Dear colleague,

The flux dependence of your diffusion broadening tells you where the ion-made vacancies end: at interstitials or at sinks. One well-mixed cell with two defect populations shows this in closed form.

**The model**

Take a model III–V semiconductor held at 500 K under O₂⁺ ions of fixed energy and angle. A substitutional dopant marker moves by exchange with vacancies on its own sublattice. Thermal vacancies and ballistic mixing are left out. Let $x$ and $y$ be the vacancies and interstitials per sublattice site in the damaged layer, both uniform there. Each ion adds pairs, so the pair production rate per site is $G=gJ$, where $J$ counts O₂⁺ ions per area and time. The balances are

$$\dot x=gJ-Kxy-k_v x,\qquad \dot y=gJ-Kxy-k_i y .$$

Here $K$ is the recombination rate constant, and $k_v$, $k_i$ are the loss rates to fixed sinks. None of $g,K,k_v,k_i$ depends on flux.

In the steady state, subtracting the balances gives $k_v x=k_i y$. Inserting $y$ leaves a quadratic, $K(k_v/k_i)x^2+k_v x=gJ$, whose positive root is

$$x=\frac{k_i}{2K}\left(\sqrt{1+u}-1\right),\qquad u=\frac{4KgJ}{k_v k_i}.$$

The dopant diffusivity is $D=Bx$, with $B$ independent of flux.

**From diffusivity to broadening length**

With $Y$ target atoms removed per ion and atomic density $n$, both independent of flux, the surface recedes at $v=YJ/n$. Let $z$ be the depth below the moving surface. The dopant concentration then obeys

$$\frac{\partial c}{\partial t}=D\frac{\partial^2c}{\partial z^2}+v\frac{\partial c}{\partial z}.$$

Dividing by $v$ and using the eroded depth $s=vt$ turns this into

$$\frac{\partial c}{\partial s}=\lambda\frac{\partial^2c}{\partial z^2}+\frac{\partial c}{\partial z},\qquad \lambda=\frac{D}{v}.$$

So flux enters this equation through $\lambda$ alone. As a concrete case, let the profile be stationary in the surface frame with no dopant leaving the solid. The dopant flux $-D\,\partial c/\partial z-vc$ then vanishes, and $c\propto e^{-z/\lambda}$ inside the layer.

**Comparison with the general statement**

Let $\varphi=k_vx/(gJ)$ be the fraction of vacancies lost at sinks. Differentiating the closed form gives the local exponent

$$p=\frac{d\ln D}{d\ln J}=\frac12\left(1+\frac1{\sqrt{1+u}}\right)=\frac1{2-\varphi}.$$

Since $v\propto J$, the exponent of $\lambda$ is $p-1$. The general scaling laws are the two ends:

- **Sinks dominate**, $\varphi\to1$: $x\to gJ/k_v$, so $D\propto J$. The length tends to $\lambda_0=Bgn/(k_vY)$, which is independent of flux.
- **Recombination dominates**, $\varphi\to0$: $x\to\sqrt{k_i gJ/(Kk_v)}$, so $D\propto J^{1/2}$ and $\lambda\propto J^{-1/2}$.

Losses to sinks and to recombination are equal at $u=8$, which means

$$J_c=\frac{2k_vk_i}{Kg},\qquad p=\frac23 .$$

**Numbers**

All parameters here are assumed, and the rates are those at the stated temperature:

- 1 surviving pair per ion, spread over a layer of 10 nm with 2 × 10²² sublattice sites per cm³; this fixes $g$ as pairs per ion divided by sites per area
- $K$ = 10⁷ s⁻¹, $k_v$ = 20 s⁻¹, $k_i$ = 2000 s⁻¹
- $B$ = 10⁻¹¹ cm²/s
- $Y$ = 2 and $n$ = 4 × 10²² cm⁻³

They give $\lambda_0$ = 5 nm and $J_c$ = 1.60 × 10¹⁴ cm⁻² s⁻¹.

| $J$ (cm⁻² s⁻¹) | $\varphi$ | $p$ | $D$ (cm²/s) | $\lambda$ (nm) |
|---|---|---|---|---|
| 10¹² | 0.988 | 0.988 | 2.47 × 10⁻¹⁷ | 4.94 |
| 10¹³ | 0.899 | 0.908 | 2.25 × 10⁻¹⁶ | 4.49 |
| 10¹⁴ | 0.580 | 0.704 | 1.45 × 10⁻¹⁵ | 2.90 |
| 10¹⁵ | 0.246 | 0.570 | 6.14 × 10⁻¹⁵ | 1.23 |

Because $\lambda=\lambda_0\varphi$, the length stays below the layer thickness at every flux in this model.

The plot below shows $\lambda$ against $J$ on logarithmic axes, with all other parameters held at the values above. The full model leaves the flux-independent sink limit $\lambda_0$ at low flux and bends towards the recombination limit, where $\lambda\propto J^{-1/2}$. At $J_c$ the length has fallen to half of $\lambda_0$.

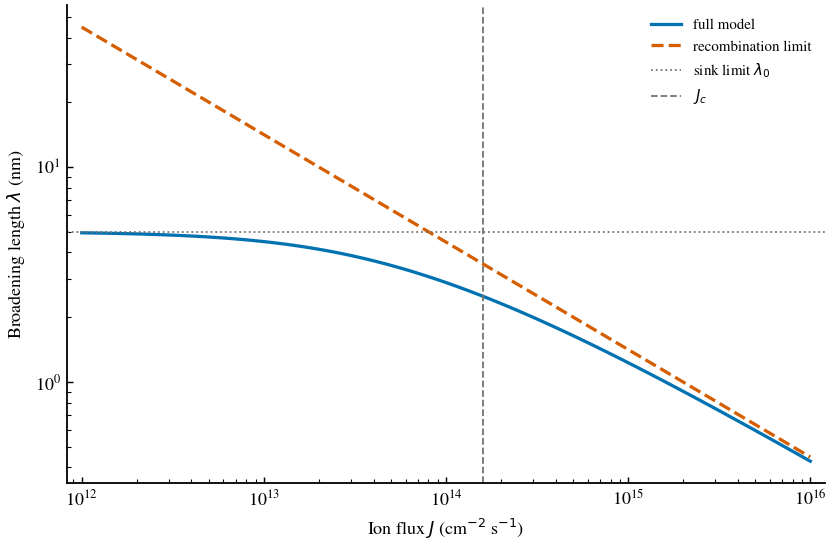

**What to do with two fluxes**

Keep temperature, ion energy and angle fixed, and raise the flux fourfold. Under the premises above, the exponent of $\lambda$ lies between $-1/2$ and 0, so $\lambda$ is multiplied by a factor between 1/2 (recombination) and 1 (sinks). Starting from 10¹⁴ cm⁻² s⁻¹, the model's factor is 0.618.

If you can resolve the local slope $m=d\ln\lambda/d\ln J$, it gives the sink fraction directly:

$$\varphi=\frac{1+2m}{1+m}.$$

A slope of 0 means that all vacancies go to sinks, and a slope of $-1/2$ that all recombine. Neither $K$ nor the sink rates need to be known for this reading.